\section*{Single-plane 10-4 potential and Steele 10-4-3 form}

\subsection*{Statement}

A molecule is represented by one spherical site at height \(z>0\) above an infinite plane of atom centres. The energy is zero at infinite separation. The site interacts with each atom through the Lennard-Jones pair energy
\begin{equation}
u(r)=4\varepsilon\left[\left(\frac{\sigma}{r}\right)^{12}-\left(\frac{\sigma}{r}\right)^{6}\right],
\label{eq:pair}
\end{equation}
and the atoms are spread uniformly with areal density \(n_s\). The plane then gives the 10-4 potential
\begin{equation}
V_1(z)=2\pi n_s\varepsilon\sigma^2\left[\frac25\left(\frac{\sigma}{z}\right)^{10}-\left(\frac{\sigma}{z}\right)^{4}\right],
\label{eq:plane}
\end{equation}
whose minimum and well depth are
\begin{equation}
z_{\min}=\sigma,\qquad D=-V_1(\sigma)=\frac65\,\pi n_s\varepsilon\sigma^2 .
\label{eq:well}
\end{equation}

Let further identical planes lie at depths \(k\Delta\), \(k=1,2,\dots\), below the first, and let only their attraction be kept. With \(x=z/\Delta\), they add
\begin{equation}
W(z)=-\frac{2\pi n_s\varepsilon\sigma^6}{\Delta^4}\,S(x),\qquad
S(x)=\sum_{k=1}^{\infty}\frac{1}{(x+k)^4}=\zeta(4,1+x),
\label{eq:sum}
\end{equation}
where \(\zeta\) is the Hurwitz zeta function. Replacing \(S(x)\) by \(1/[3(x+c)^3]\) gives the Steele 10-4-3 form
\begin{equation}
V(z)=V_1(z)-\frac{2\pi n_s\varepsilon\sigma^6}{3\Delta\,(z+c\Delta)^3}.
\label{eq:steele}
\end{equation}
The midpoint rule gives \(c=1/2\). The replacement reproduces the sum at a chosen height if
\begin{equation}
c=c_*(x)=\left[3S(x)\right]^{-1/3}-x .
\label{eq:cstar}
\end{equation}
This matched value exceeds \(1/2\) at every height and tends to \(1/2\) as \(x\to\infty\). It equals 0.594 at \(z=\Delta\), and it equals 0.61 at \(z=\) 0.701\(\,\Delta\).

\subsection*{Values for a model of CO\(_2\) on graphene}

A free-standing graphene sheet has no deeper planes, so \eqref{eq:plane} applies without \(W\). The model takes the assumed parameters \(n_s=\) 38 nm\(^{-2}\), \(\varepsilon=\) 7 meV and \(\sigma=\) 0.34 nm. Equation \eqref{eq:well} gives a minimum at 0.34 nm and a depth of 116 meV, which is 4.48 \(k_BT\) at 300 K. Setting \(V_1=0\) gives \(z=(2/5)^{1/6}\sigma=\) 0.292 nm, below which the model energy is positive.

For a stack, the table compares the replacement with the sum. The ratio \(R_c=1/[3(x+c)^3S(x)]\) is 1 when the two agree.

\begin{center}
\begin{tabular}{ccccc}
\(z/\Delta\) & \(S\) & \(R_c\), \(c=1/2\) & \(R_c\), \(c=\) 0.61 & \(c_*\)\\
\hline
1/2 & 0.235 & 1.42 & 1.04 & 0.624\\
1 & 0.0823 & 1.20 & 0.970 & 0.594\\
2 & 0.0198 & 1.08 & 0.946 & 0.562
\end{tabular}
\end{center}

In each row \(c=\) 0.61 gives a smaller error than \(c=1/2\). For a model stack with the assumed spacing \(\Delta=\sigma\), the summed attraction of the deeper planes at \(z=\sigma\) is \(\tfrac53S(1)D=\) 0.137\(\,D\).

The replacement with \(c=1/2\) overestimates the summed attraction at every height shown, whereas \(c=\) 0.61 overestimates it only close to the surface and underestimates it farther out. Beyond about \(z=\) 2.5\(\,\Delta\), \(c=1/2\) is the more accurate choice. The curves give \(R_c\) against \(z/\Delta\) with \(c\) held fixed at each of these two values, and the horizontal line marks agreement with the sum.

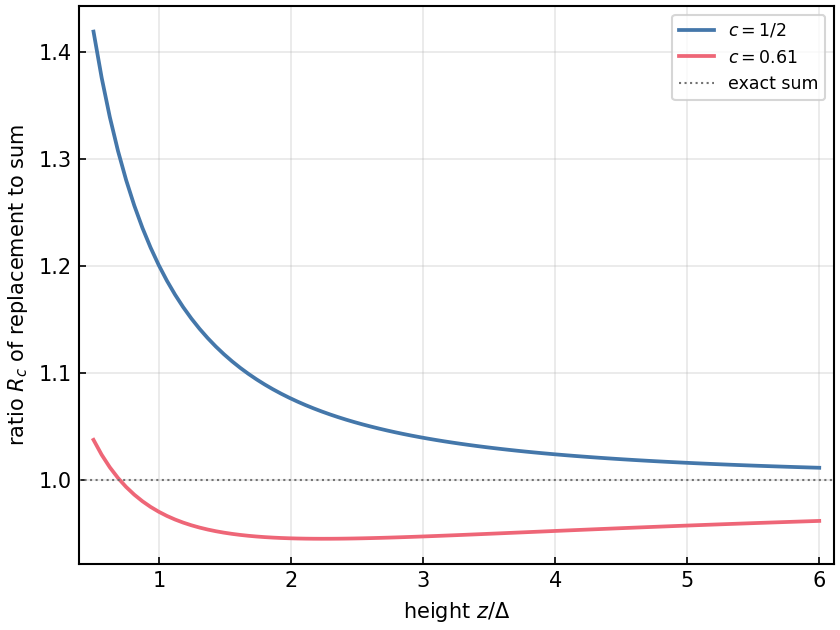

\subsection*{First derivation: rings and the midpoint rule}

A ring of radius \(\rho\) and width \(d\rho\) holds \(2\pi n_s\rho\,d\rho\) atoms, all at distance \(r=(\rho^2+z^2)^{1/2}\). With \(w=r^2\), \(2\rho\,d\rho=dw\), and
\begin{align}
V_1(z)&=4\pi n_s\varepsilon\int_{z^2}^{\infty}\left(\frac{\sigma^{12}}{w^6}-\frac{\sigma^6}{w^3}\right)dw\notag\\
&=4\pi n_s\varepsilon\left(\frac{\sigma^{12}}{5z^{10}}-\frac{\sigma^6}{2z^4}\right).
\end{align}
Taking out \(2\pi n_s\varepsilon\sigma^2\) gives \eqref{eq:plane}. Its slope is
\begin{equation}
\frac{dV_1}{dz}=\frac{8\pi n_s\varepsilon\sigma^2}{z}\left[\left(\frac{\sigma}{z}\right)^4-\left(\frac{\sigma}{z}\right)^{10}\right].
\end{equation}
The slope is negative for \(z<\sigma\) and positive for \(z>\sigma\), so \(z=\sigma\) is the global minimum. There the bracket in \eqref{eq:plane} equals \(2/5-1=-3/5\), which gives \(D\).

The plane at depth \(k\Delta\) is at distance \(z+k\Delta=\Delta(x+k)\) from the site. Its attraction is the second term of \eqref{eq:plane} at that distance, and summation over \(k\) gives \eqref{eq:sum}. The midpoint rule assigns to each \(k\) the cell from \(k-1/2\) to \(k+1/2\):
\begin{equation}
S(x)\approx\int_{1/2}^{\infty}\frac{d\kappa}{(x+\kappa)^4}=\frac{1}{3(x+1/2)^3}.
\label{eq:mid}
\end{equation}
Inserting this in \eqref{eq:sum} gives \eqref{eq:steele} with \(c=1/2\). The integrand is strictly convex, so its integral over each cell exceeds its midpoint value. The integral in \eqref{eq:mid} is therefore larger than \(S\). Solving \(S=1/[3(x+c)^3]\) for \(c\) gives \eqref{eq:cstar}, and a smaller \(S\) means a larger \(c\), so \(c_*>1/2\).

\subsection*{Second derivation: Gaussian and Laplace integrals}

For \(m>1\), the gamma-function integral gives
\begin{equation}
\frac{1}{r^{2m}}=\frac{1}{\Gamma(m)}\int_0^{\infty}t^{m-1}e^{-t(\rho^2+z^2)}\,dt .
\end{equation}
The integral of \(e^{-t\rho^2}\) over the plane is \(\pi/t\). All integrands are positive, so the order of integration may be exchanged:
\begin{equation}
\int\frac{d^2\rho}{r^{2m}}=\frac{\pi}{\Gamma(m)}\int_0^{\infty}t^{m-2}e^{-tz^2}dt=\frac{\pi}{(m-1)z^{2m-2}} .
\end{equation}
Multiplying the case \(m=6\) by \(4n_s\varepsilon\sigma^{12}\) and the case \(m=3\) by \(-4n_s\varepsilon\sigma^6\), then adding, gives \eqref{eq:plane}.

The minimum follows without differentiation. Put \(q=(\sigma/z)^2\). The weighted inequality of arithmetic and geometric means, applied to \(q^5\) and 1 with weights \(2/5\) and \(3/5\), reads
\begin{equation}
\frac25q^5+\frac35\ge q^2 ,
\end{equation}
with equality only at \(q=1\). Hence the bracket in \eqref{eq:plane} is at least \(-3/5\), and it reaches this value at \(z=\sigma\). This is \eqref{eq:well}.

For the deeper planes, the case \(m=3\) gives each attraction as \(-2\pi n_s\varepsilon\sigma^6/(z+k\Delta)^4\), hence \eqref{eq:sum}. Write \((x+k)^{-4}=\frac16\int_0^\infty s^3e^{-s(x+k)}ds\) and sum the geometric series. With \(p=x+1/2\),
\begin{equation}
S(x)=\frac16\int_0^{\infty}\frac{s^3e^{-sp}}{2\sinh(s/2)}\,ds .
\label{eq:laplace}
\end{equation}
Replacing \(2\sinh(s/2)\) by its leading term \(s\) gives
\begin{equation}
S(x)\approx\frac16\int_0^{\infty}s^2e^{-sp}\,ds=\frac{1}{3p^3},
\end{equation}
which is again \(c=1/2\). To bound the change, set \(y=s/2\). The power series of \((1-y^2/6)\sinh y\) begins with \(y\), and its coefficient of \(y^{2n+1}\) for \(n\ge1\) is
\begin{equation}
\frac{1-2n(2n+1)/6}{(2n+1)!}\le0 .
\end{equation}
It vanishes at \(n=1\) and is negative for \(n\ge2\), so \((1-y^2/6)\sinh y<y<\sinh y\) for \(y>0\). Therefore
\begin{equation}
\frac1s-\frac{s}{24}<\frac{1}{2\sinh(s/2)}<\frac1s,
\end{equation}
and integration in \eqref{eq:laplace} yields
\begin{equation}
\frac{1}{3p^3}\left(1-\frac{1}{2p^2}\right)<S(x)<\frac{1}{3p^3}.
\label{eq:bounds}
\end{equation}
Equating \(S\) to \(1/[3(x+c)^3]\) gives \eqref{eq:cstar}. The upper bound gives \(x+c_*>p\), hence \(c_*>1/2\). For \(2p^2>1\) the lower bound gives \(x+c_*<p\,[1-1/(2p^2)]^{-1/3}\). The right side minus \(p\) tends to zero as \(p\to\infty\), so \(c_*\to1/2\).

\subsection*{What each route assumes}

Both routes assume additive pair energies of the form \eqref{eq:pair}, a spherical site, rigid infinite planes and a uniform density. For a periodic sheet of discrete atoms, \(V_1\) is the lateral average of the energy, because averaging the sum over atoms across one cell is the same as integrating \(n_su\) over the whole plane.

The 10-4-3 form also assumes that the repulsion of the deeper planes is dropped. For a plane at distance \(d\), the ratio of repulsion to attraction is \(\tfrac25(\sigma/d)^6\), which is 0.00625 at \(d=2\sigma\) and smaller beyond.

The first route needs a pair energy whose radial integral converges, a differentiable \(V_1\) to locate the minimum, and a convex attraction to fix the sign of the midpoint error.

The second route needs inverse powers that can be written as integrals over exponentials, and positive integrands that allow the exchanges of order. It locates the minimum by an inequality, and its bounds \eqref{eq:bounds} limit the size of the midpoint error as well as its sign.